# Waves that do not belong in the gap

An eight-band k·p model describes electrons in a semiconductor by smooth envelopes spread over many unit cells. For bulk InAs, five parameter sets were adjusted to give the same electron mass at the band edge. They divide the work differently between $E_P$, the strength of the coupling to the valence band, and $A$, the conduction band's own kinetic coefficient. That kinetic term is $Ack^2$, with $c=\hbar^2/2m_0=0.0381$ eV nm².

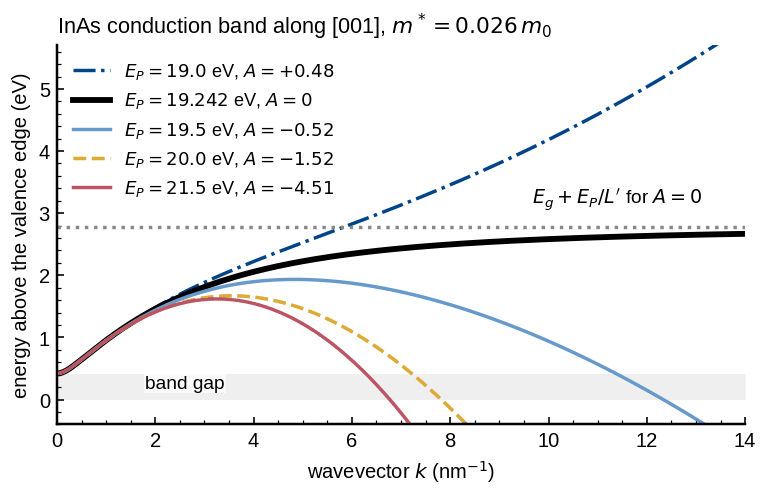

## Exercise

The gap is $E_g=0.42$ eV and the lattice constant 0.606 nm. The valence kinetic coefficient left after removing the conduction band's contribution is $L'=54-E_P/E_g$.

1. **Left edge.** At $k=1$ nm⁻¹, compare the curves with the parabola $E_g+ck^2m_0/m^*$. Does agreement between the sets end where the parabola fails?
2. **Grey band.** Read where the salmon curve crosses mid-gap. Can an envelope model describe this wave?
3. **Falling curves.** Read the light blue mid-gap crossing too. Does the crossing wavevector scale as $|A|^{-1/2}$ or as $(|A|L')^{-1/2}$? Test your choice on the yellow curve.
4. **Black curve and dotted line.** What happens to the crossing when $A=0$, and what is the price?

## Solution

**1. The shared part is more than a mass.** The parabola gives

$$0.42+\frac{0.0381}{0.026}\approx1.89\ \text{eV}.$$

The curves lie together near 0.95 eV, having risen only about a third as far. Yet they separate clearly only beyond about 2 nm⁻¹. Coupling to the valence band bends the dispersion away from the parabola, and its strength is similar in all five sets. They therefore agree well outside the range where a single mass suffices.

**2. The crossing is a wave too short for the model.** The salmon curve passes mid-gap at about 6.5 nm⁻¹. Half a wavelength is

$$\frac{\pi}{6.5}\approx0.48\ \text{nm},$$

less than one lattice constant, so the envelope is no longer smooth on the scale of a cell. The real wavevector nevertheless makes this a propagating solution at an energy where bulk InAs should have none. In a quantum-well calculation, such waves can produce false levels in the gap.

**3. Two coefficients set the crossing.** Light blue crosses mid-gap near 11.9 nm⁻¹. Its $L'$ is 7.57, while that of salmon is 2.81. Scaling from light blue to salmon gives:

- with $|A|$ alone: $11.9\sqrt{0.52/4.51}\approx4.0$ nm⁻¹
- with $|A|L'$: $11.9\sqrt{(0.52\times7.57)/(4.51\times2.81)}\approx6.6$ nm⁻¹

The second agrees with the reading. At large $k$, a solution in the gap requires the product of the two kinetic terms, $|A|L'c^2k^4$, to balance the squared coupling, $E_Pck^2$. Hence

$$k^2\approx\frac{E_P}{c|A|L'}.$$

The scaling ignores the modest change in $E_P$, which alters $k$ by about 5% between these two sets; the energy terms dropped at large $k$ also matter at this level.

For yellow, $L'=6.38$ and the rule predicts 7.6 nm⁻¹. Follow the dashed curve down to the middle of the grey band to check it.

The light blue crossing lies beyond the Brillouin-zone edge, $2\pi/0.606\approx10.4$ nm⁻¹. That does not make it harmless: the continuum equations contain no zone edge, and a sufficiently fine numerical grid can still represent the wave.

**4. Zero removes the crossing and creates a ceiling.** As $A$ approaches zero from below, the balance in part 3 moves to ever larger $k$. At $A=0$ it has no solution, and the black curve never returns to the gap.

Instead, it flattens towards the dotted line. Between 10 and 14 nm⁻¹ it rises by only about 0.1 eV, an average slope of roughly 0.02 eV nm. Between 1 and 2 nm⁻¹ the slope is about 0.5 eV nm. Since group velocity is proportional to slope, the short waves are slow, and an unlimited range of them crowds into a narrow energy interval below the line. States calculated there should not be trusted, even though the gap is clean.

The dash-dotted curve also avoids the gap, without a ceiling. Its positive $A$ is safe here because $L'$ is positive too; with $L'<0$, a small positive $A$ would bring a gap wave back. Setting $A$ exactly to zero avoids that dependence on the sign of $L'$, provided the full valence-band parameters are themselves sound.